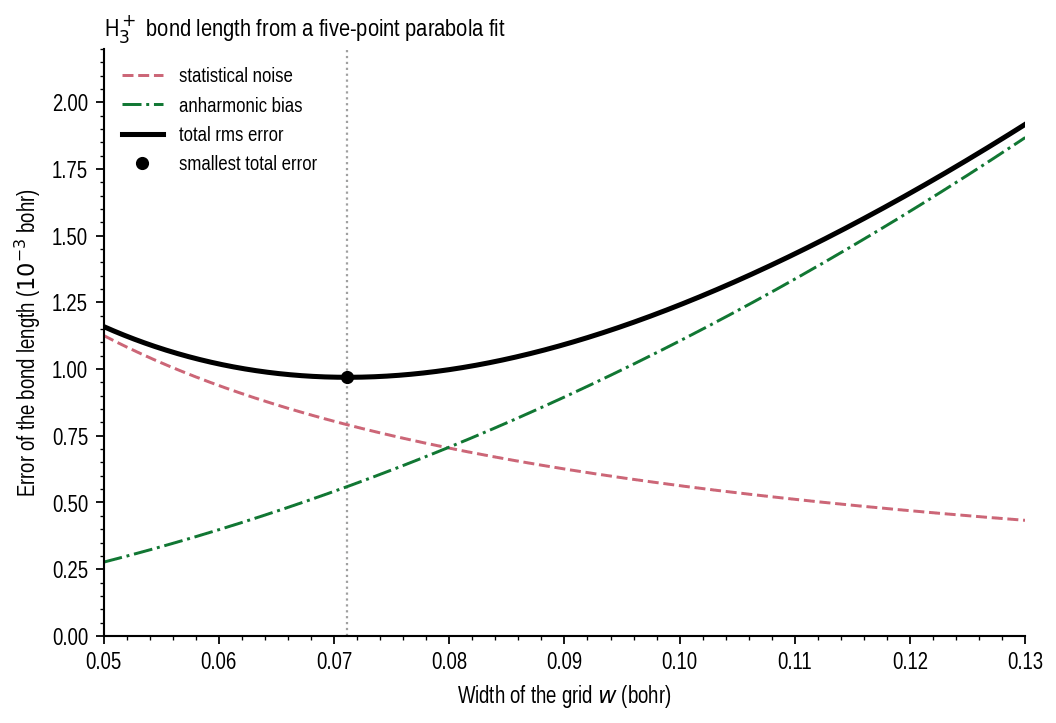

**Exercise**

Follow one five-point grid through a change of width and a longer Monte Carlo run. It is centred on the minimum of a CCSD/cc-pVTZ breathing curve of equilateral H$_3^+$, and $w$ is the distance between its end points. Synthetic, independent Gaussian noise of $2.0\times10^{-5}$ hartree is added to each energy. The errors drawn are leading-order results, measured from the minimum of this curve.

The grid starts at the left edge of the figure and is widened until its total rms error returns to the starting value. There, the number of independent samples behind each energy is quadrupled.

1. At what width does the widening stop?
2. What is the total error after the longer run? What would the same run have achieved at the starting width?
3. Keeping the new sampling, to what width should the grid now be moved, and what error remains?

**Solution**

**1.** Carry the height of the black curve at the left edge horizontally across the minimum. It meets the rising branch at $w\approx0.095$ bohr. The total is the same, but its composition has been reversed: the dashed curve dominates at the start, the dash-dotted one at the end.

**2.** Four times the samples halve the noise and leave the bias untouched. At the stopping width the curves read about 0.59 (noise) and 1.00 (bias), so in units of $10^{-3}$ bohr

$$\sqrt{(0.59/2)^2+1.00^2}\approx1.04 .$$

At the starting width, with readings of 1.13 and 0.28,

$$\sqrt{(1.13/2)^2+0.28^2}\approx0.63 .$$

Two grids of equal error thus respond very differently to the same extra work. Compare 1.04 with the height of the black dot: moving the wide grid there, with no extra samples, would have been the better remedy. Sampling forever at 0.095 bohr would only settle the answer on a bond about $1.0\times10^{-3}$ bohr too long, because the curve softens on stretching.

**3.** The noise varies as $1/w$ and the bias as $w^2$. Setting the derivative of noise$^2$ + bias$^2$ to zero gives

$$\text{bias}=\frac{\text{noise}}{\sqrt2},$$

which the two component curves satisfy on the dotted line, to the left of their crossing. Since bias/noise grows as $w^3$, halving the noise requires $w^3$ to be halved as well. Starting from the dotted line,

$$w\approx\frac{0.071}{2^{1/3}}\approx0.056\ \text{bohr}.$$

There the drawn noise is about 1.00 and the bias about 0.35, so the error becomes

$$\sqrt{(1.00/2)^2+0.35^2}\approx0.61,$$

or $6.1\times10^{-4}$ bohr. The grid ends close to where it began: better energies call for a narrower grid, because they make the smaller energy differences usable.